# Core radius and exchange near a form-factor node

For a model trivalent metal with empty-core ions, linear screening gives the form factor

$$w(q)=-A(q)\cos(qr_c),\qquad A>0,$$

where $r_c$ is the core radius and $A$ contains the electron density and the screening. The first node is at $q_0=\pi/(2r_c)$. How do a small error in $r_c$ and the neglect of exchange compare around it?

**Exchange.** A local exchange potential alters only the screening, so $A\to A(1+R)$ and

$$|\delta w_x/w|=R(q),$$

which is finite at the node.

**Core radius.** Let $r_c\to(1-\delta)r_c$. To first order, $\delta w_c=-\delta\,A\,qr_c\sin(qr_c)$, which tends to $-\delta A\pi/2$ at $q_0$. With $t=(q-q_0)/q_0$, the form factor itself is $w\approx A(\pi/2)\,t$. Hence

$$|\delta w_c/w|\approx\delta/|t|.$$

The core error therefore exceeds $w$ for $|t|<\delta$, and exceeds the exchange correction for $|t|<\delta/R$.

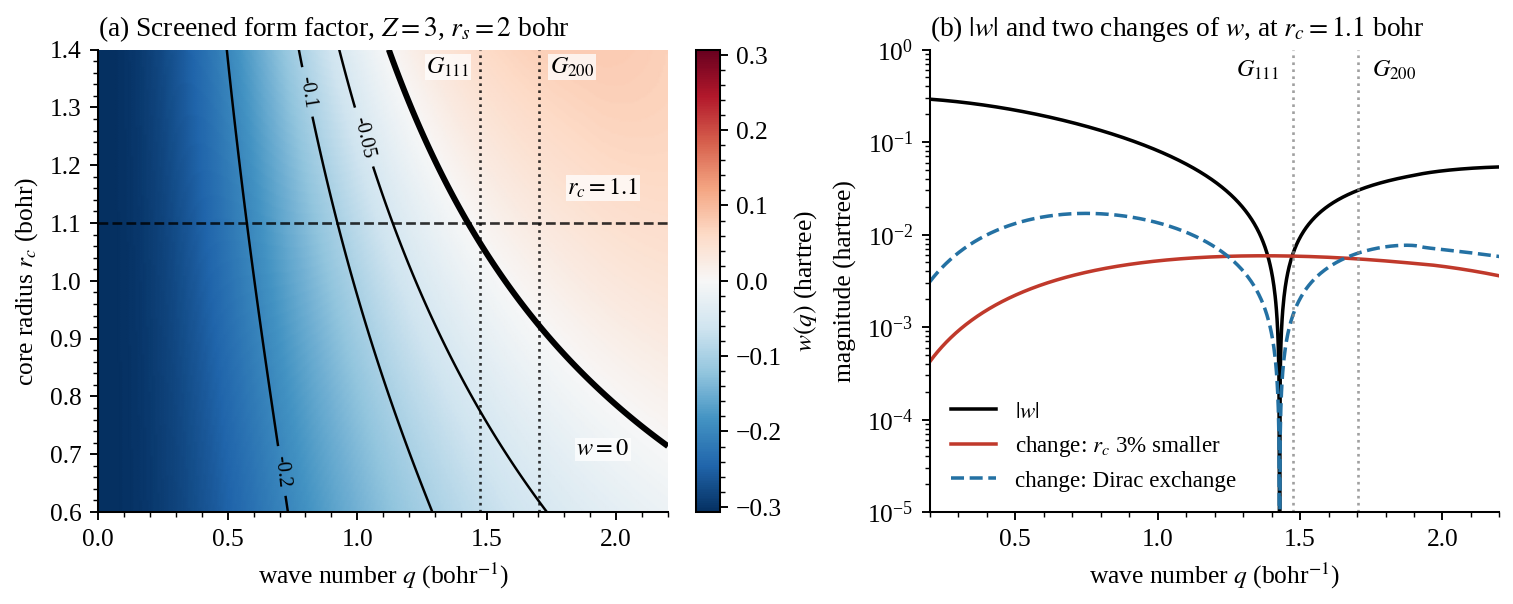

**Test.** In panel (b), $\delta=0.03$ and $q_0\approx1.43$ bohr⁻¹. The first condition puts the red–black crossings at $q_0(1\pm0.03)$, about 1.39 and 1.47. Compare the right-hand one with the dotted lines: it tells you which lattice coefficient a 3% error can erase.

For the second condition, measure the drop from black to blue on either shoulder of the notch. It is about two thirds of a decade, so $R\approx0.2$ and $\delta/R\approx0.15$. The red–blue crossings should then lie near 1.21 and 1.64; the drawn ones agree within 0.05.

**Scale.** At the left edge both corrections are negligible: exchange is about 1% of $|w|$, the core error far less. Between the red–blue crossings $r_c$ matters more. At $G_{200}$ each correction is roughly a fifth of $w$.

These ratios concern coefficients, not band gaps: where $w$ is this small, indirect coupling through other plane waves outweighs it.